# Fixed charge of a methacrylic-acid gel from its swelling pressure

A methacrylic-acid gel layer lies on a wafer under a rigid porous plate. Water and small ions pass the plate, the polymer does not, and the plate holds the layer at constant thickness. The bath is a dilute developer: tetramethylammonium hydroxide, to which tetramethylammonium chloride is added to raise the ion concentration. The measured quantity is $P$, the pressure of the gel on the plate in excess of the bath pressure, counted positive when the gel pushes outward.

The readings below are made for the exercise and rounded as data are. The temperature is 296 K. The concentration $c_s$ is the total cation concentration of the bath, which equals its total anion concentration; 1 mol/m³ is 1 mmol/L.

| Bath | $c_s$ (mol/m³) | $P$ (kPa) |
|---|---|---|
| 1 | 20 | 345 |
| 2 | 200 | 55 |
| 3 | 80 | 178 |

Each pressure has a standard uncertainty of 2 kPa and each concentration one of 0.5 %. All these errors are independent.

**Task.** Find the fixed charge density $c_f$ of the gel and the non-ionic part $P_0$ of its pressure from baths 1 and 2, with their uncertainties. Then test the result on bath 3.

## The model

The premises are:

- All mobile ions are monovalent and ideal, and the pressure–volume term in their chemical potentials is omitted.
- The acid groups are fully ionised in every bath. Their density $c_f$, in moles per volume of liquid inside the gel, is therefore the same in every bath at constant thickness.
- Polymer–water mixing and network elasticity together contribute a pressure $P_0$ that does not depend on $c_s$.

Let $c_+$ and $c_-$ be the total mobile cation and anion concentrations in the gel, and $\psi$ its electric potential relative to the bath. Equal electrochemical potentials inside and outside require

$$RT\ln\frac{c_+}{c_s}+F\psi=0,\qquad RT\ln\frac{c_-}{c_s}-F\psi=0 .$$

Hydroxide and chloride have the same charge, so both are enriched or depleted by the same factor, and their sum obeys the second equation. Adding the two equations gives $c_+c_-=c_s^2$. The fixed charges are negative, so electroneutrality reads $c_+-c_-=c_f$. The total mobile ion concentration $m=c_++c_-$ then follows from

$$m^2=(c_+-c_-)^2+4c_+c_-=c_f^2+4c_s^2 .$$

The van 't Hoff law, applied to the difference in mobile ion concentration between gel and bath, gives the Donnan osmotic pressure

$$\Pi=RT\,(m-2c_s)=RT\left[\sqrt{c_f^2+4c_s^2}-2c_s\right].$$

Multiplying and dividing by $m+2c_s$ turns this into

$$\Pi=\frac{RT\,c_f^2}{m+2c_s}\;\longrightarrow\;\frac{RT\,c_f^2}{4c_s}\qquad (c_s\gg c_f).$$

Because $m>2c_s$ for a charged gel, the limiting form lies above the full one. The plate reads $P=P_0+\Pi$.

## Inversion

Let $c_1<c_2$ be the concentrations of baths 1 and 2, and $m_1$, $m_2$ the corresponding values of $m$. Subtracting the two readings removes $P_0$:

$$\frac{P_1-P_2}{RT}=m_1-m_2+2(c_2-c_1).$$

The difference $q=m_2-m_1$ is thus known from the data:

$$q=2(c_2-c_1)-\frac{P_1-P_2}{RT}.$$

Since $m_2^2-m_1^2=4(c_2^2-c_1^2)$, the unknown $c_f$ also drops out of the sum:

$$m_1+m_2=\frac{4(c_2^2-c_1^2)}{q}.$$

Sum and difference give each term, and with them both parameters:

$$m_1=\frac12\left[\frac{4(c_2^2-c_1^2)}{q}-q\right],\qquad c_f=\sqrt{m_1^2-4c_1^2},\qquad P_0=P_1-RT(m_1-2c_1).$$

The numbers are:

| Quantity | Value |
|---|---|
| $q$ | 242.2 mol/m³ |
| $m_1$ | 206.0 mol/m³ |
| $m_2$ | 448.1 mol/m³ |
| $c_f$ | 202.0 mol/m³ |
| $P_0$ | −63.5 kPa |

The negative $P_0$ means that the non-ionic part pulls the layer inward. The ionic pressure is 408 kPa in bath 1 and 118 kPa in bath 2. For bath 2 the limiting form would give 126 kPa.

Setting $P_0=0$ would allow an inversion from a single reading: $(P/RT+2c_s)^2=c_f^2+4c_s^2$ gives

$$c_f=\sqrt{\frac{P}{RT}\left(\frac{P}{RT}+4c_s\right)} .$$

This yields 176 mol/m³ from bath 1 and 136 mol/m³ from bath 2, two different values for one gel. The second parameter removes this conflict.

## How the errors carry through

For small errors, differentiate $P_i=P_0+RT(m_i-2c_i)$, using $\partial m_i/\partial c_f=c_f/m_i$ and $\partial m_i/\partial c_i=4c_i/m_i$. Moving the concentration error to the side of the data gives

$$\delta_i\equiv dP_i+RT\left(2-\frac{4c_i}{m_i}\right)dc_i=dP_0+\frac{RT\,c_f}{m_i}\,dc_f .$$

A concentration error therefore acts like an additional pressure error. With $u_P$ and $u_{c,i}$ the standard uncertainties of pressure and concentration, the effective uncertainty of reading $i$ is

$$s_i=\sqrt{u_P^2+\left[RT\left(2-\frac{4c_i}{m_i}\right)u_{c,i}\right]^2}.$$

Solving the two linear equations for baths 1 and 2 gives

$$dc_f=\frac{m_1m_2}{RT\,c_f\,(m_2-m_1)}(\delta_1-\delta_2),\qquad dP_0=\frac{m_2\delta_2-m_1\delta_1}{m_2-m_1}.$$

As $\delta_1$ and $\delta_2$ are independent, their variances add:

$$u(c_f)=\frac{m_1m_2\sqrt{s_1^2+s_2^2}}{RT\,c_f\,(m_2-m_1)},\qquad u(P_0)=\frac{\sqrt{m_1^2s_1^2+m_2^2s_2^2}}{m_2-m_1}.$$

Here $s_1$ is 2.04 kPa and $s_2$ is 2.07 kPa. The results are

- $c_f$ = 202.0 ± 2.2 mol/m³, a relative uncertainty of 1.1 %;
- $P_0$ = -63.5 ± 4.2 kPa.

The magnitude of $P_0$ is more than ten times its uncertainty, so the data require the non-ionic term within this model.

The two errors are linked. A reading $P_1$ that is too high raises $c_f$ and lowers $P_0$; a reading $P_2$ that is too high does the reverse. Predictions must therefore start from $\delta_1$ and $\delta_2$, not from $u(c_f)$ and $u(P_0)$ as if they were independent.

## Test on the third bath

With $m_3=\sqrt{c_f^2+4c_3^2}$, the predicted reading is $P_0+RT(m_3-2c_3)$, or 177.1 kPa. Inserting $dc_f$ and $dP_0$ gives its error as $w_1\delta_1+w_2\delta_2$, with

$$w_1=\frac{m_1(m_2-m_3)}{m_3(m_2-m_1)},\qquad w_2=\frac{m_2(m_3-m_1)}{m_3(m_2-m_1)},\qquad w_1+w_2=1 .$$

The uncertainty carried over from baths 1 and 2 is 1.5 kPa, less than $u(P_0)$ because the linked errors partly cancel. Bath 3 adds its own $s_3$, so the difference between reading and prediction has the uncertainty

$$u_r=\sqrt{s_3^2+w_1^2s_1^2+w_2^2s_2^2}.$$

The difference is 0.95 kPa and $u_r$ is 2.6 kPa. The third reading agrees with the model within one standard uncertainty.

The three readings are compared with the calculated pressure $P$ as a function of $c_s$ at 296 K, once with $c_f$ = 202.0 mol/m³ and $P_0$ = −63.5 kPa from baths 1 and 2, and once with $P_0=0$ and $c_f$ = 176 mol/m³ from bath 1 alone. The first curve passes through readings 1 and 2 by construction and also runs close to reading 3. The curve without $P_0$ matches reading 1 but lies above the other two.

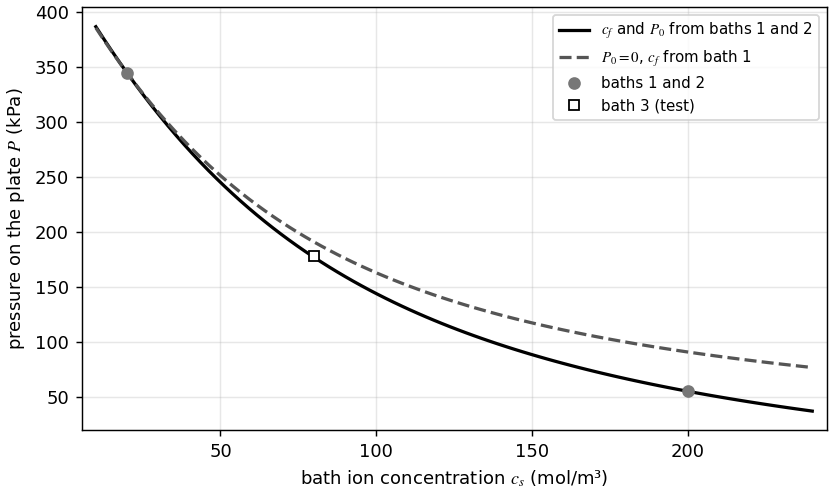

## Choosing the baths

The pressure errors alone contribute

$$u_{\text{press}}(c_f)=\frac{\sqrt2\,u_P}{RT}\left[\frac{c_f}{m_1}-\frac{c_f}{m_2}\right]^{-1}.$$

Lowering $c_1$ raises $c_f/m_1$ towards 1, and raising $c_2$ lowers $c_f/m_2$ towards 0. Both changes reduce the uncertainty, and its lower bound is $\sqrt2\,u_P/RT$. For the present data the contribution is 2.17 mol/m³ and the bound is 1.15 mol/m³. Two baths of nearly equal concentration make the bracket approach zero, and $c_f$ can then no longer be separated from $P_0$.